# Find the switch-on

A thin, undoped silicon film lies between two identical gates. Raising the gate voltage $V_G$ draws electrons into it. The curves are calculated for a long transistor with classical electron statistics.

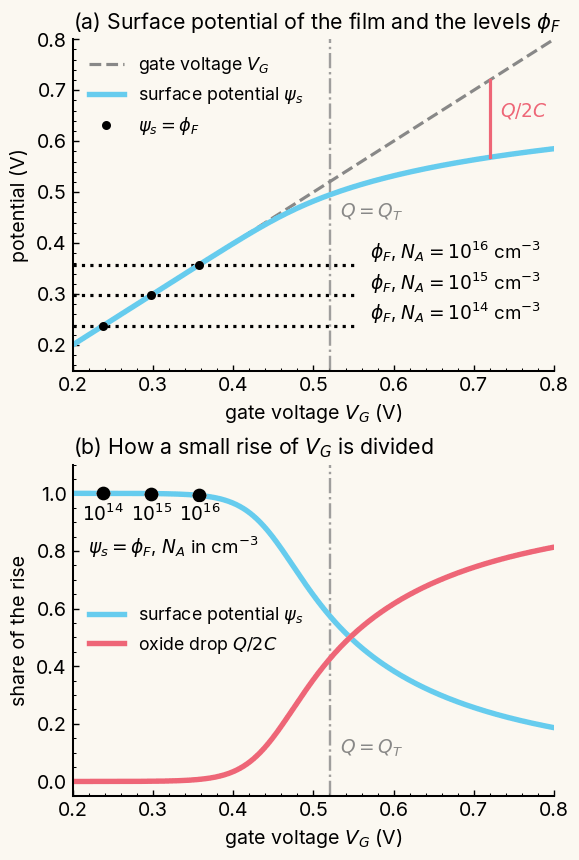

**Task.** Four gate voltages are marked: three by black dots, one by the grey dash-dotted line. Judging by the curves' shapes, which mark belongs to the switch-on, where added voltage starts to bring in charge in earnest?

**Line of reasoning**

1. **The gap measures charge.** In (a), the distance from the blue curve up to the dashed line is the voltage across each oxide layer, $Q/2C$. Here $Q$ is the size of the film's electron charge per area, and $C$ is the capacitance per area of one oxide. The red bar spans about 0.15 V. At the dash-dotted line the gap is about 0.025 V, so the film there holds roughly one sixth of the charge.

2. **The shares measure charging.** Panel (b) divides the next small rise of $V_G$. The red share stretches the gap, so its height shows how strongly the film is charging. Compare that height below the three dots with its height at the dash-dotted line. Only one of the four marks lies on the red curve's steep climb: **the dash-dotted line**.

3. **The dots follow something else.** They mark where the surface potential $\psi_s$ equals $\phi_F$, a level set by the density $N_A$ of acceptor atoms. This is the switch-on rule taught for thick, doped transistors. Each tenfold increase in $N_A$ moves the dot by about 0.06 V, yet even the largest $N_A$ shown would shift this film's blue curve by less than 0.001 V. The dot moves while the device hardly changes.

4. **The switch-on has a width.** The line marks a chosen charge, $Q_T = 2CkT/q$, at which the oxide voltage equals the thermal voltage $kT/q$, 0.026 V at 300 K. Another fair choice is an equal split of the next rise. Find that point in (b): how many hundredths of a volt separate the two choices?